## Data and model

I have a fringe period $p$ = 11.0 ± 0.1 nm and a fringe contrast $V$ = 0.70 ± 0.02 for two-beam interference of synchrotron EUV at $\lambda$ = 13.5 nm in vacuum. The readings are made for this exercise and rounded. The uncertainties are independent standard uncertainties that include the rounding; $\lambda$ is taken as exact.

I want the half-angle $\theta$ between the beams and the fraction $\tau$ of each beam's $|\mathbf E|^2$ that is TM polarised.

My premises are two plane waves of equal strength, full mutual coherence, and equal complex TE and TM amplitudes in both beams, up to a common phase. The contrast refers to the time-averaged $|\mathbf E|^2$ in vacuum:

$$V=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}} .$$

## From fields to fringes

The wave vectors are $k(\pm\sin\theta,0,\cos\theta)$, with $k=2\pi/\lambda$ and $0<\theta<\pi/2$. TE fields lie along $\hat{\mathbf y}$ in both beams. TM fields lie along

$$\mathbf e_\pm=(\cos\theta,0,\mp\sin\theta),\qquad \mathbf e_+\cdot\mathbf e_-=\cos2\theta .$$

Since $\hat{\mathbf y}\perp\mathbf e_\pm$, the TE and TM intensities add whatever their relative phase. With $I_0$ the value of $|\mathbf E|^2$ for one beam and $x=0$ at a point of equal beam phase,

$$I(x)=2I_0\left[1+C\cos(2kx\sin\theta)\right],$$

$$C=(1-\tau)+\tau\cos2\theta=1-2\tau\sin^2\theta .$$

Hence, for $C\neq0$,

$$p=\frac{\lambda}{2\sin\theta},\qquad V=|C| .$$

Pure TE gives $V=1$; pure TM gives $V=|\cos2\theta|$.

## Inversion

The period alone fixes the angle:

$$\theta=\arcsin\frac{\lambda}{2p} .$$

Before I drop the modulus I check the sign of $C$. The measured period exceeds $\lambda/\sqrt2$ = 9.55 nm, so $2\sin^2\theta<1$ and $C>0$ for every $\tau$ between 0 and 1. There is one branch, $V=C$. Inserting $2\sin^2\theta=\lambda^2/(2p^2)$ gives

$$\tau=\frac{2p^2(1-V)}{\lambda^2} .$$

## Error propagation

I differentiate both formulas:

$$d\theta=-\tan\theta\,\frac{dp}{p},\qquad \frac{d\tau}{\tau}=2\,\frac{dp}{p}-\frac{dV}{1-V} .$$

To first order in the errors,

$$\sigma_\theta=\tan\theta\,\frac{\sigma_p}{p},\qquad
\frac{\sigma_\tau}{\tau}=\sqrt{\left(\frac{2\sigma_p}{p}\right)^2+\left(\frac{\sigma_V}{1-V}\right)^2} .$$

The two terms under the root are the squares of 0.018 (period) and 0.067 (contrast), so the contrast reading contributes more to $\sigma_\tau$.

Both parameters use the same $p$, so their errors are correlated:

$$\rho_{\theta\tau}=-\frac{2\sigma_p/p}{\sigma_\tau/\tau} .$$

The minus sign means that an overestimated period lowers $\theta$ and raises $\tau$.

## Inferred values

| Quantity | Value | Standard uncertainty |
|---|---:|---:|
| $\theta$ (degrees) | 37.9 | 0.4 |
| $\tau$ | 0.398 | 0.028 |
| $\rho_{\theta\tau}$ | -0.26 | – |

The same period predicts the contrast for purely TM beams at this angle:

$$V_{\rm TM}=1-\frac{\lambda^2}{2p^2},\qquad \sigma_{V_{\rm TM}}=\frac{\lambda^2\sigma_p}{p^3} .$$

This gives 0.247 ± 0.014. Purely TE beams would give 1. The measured contrast lies between these two limits, as a mixed polarisation requires.

Fringe contrast $V$ is plotted against the period $p$ at fixed $\lambda$ = 13.5 nm, for purely TM beams, for the inferred $\tau$ = 0.398 and for purely TE beams. The TM contrast vanishes at $p=\lambda/\sqrt2$ and rises on both sides, which is where the modulus in $V=|C|$ matters. The measured point lies to the right of this zero, between the TM and TE limits.

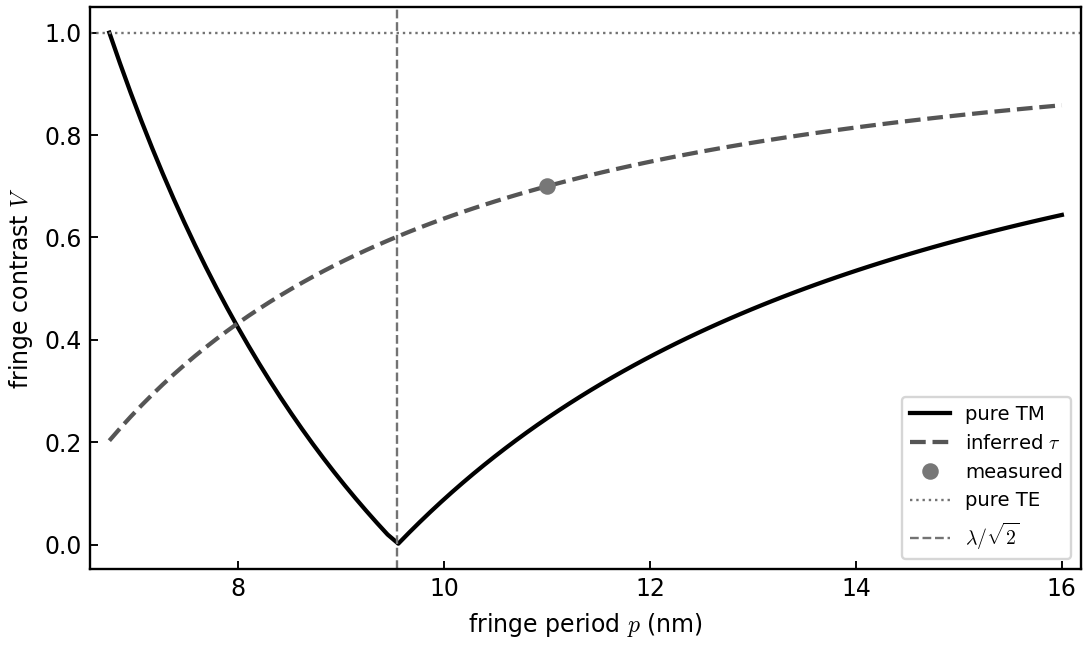

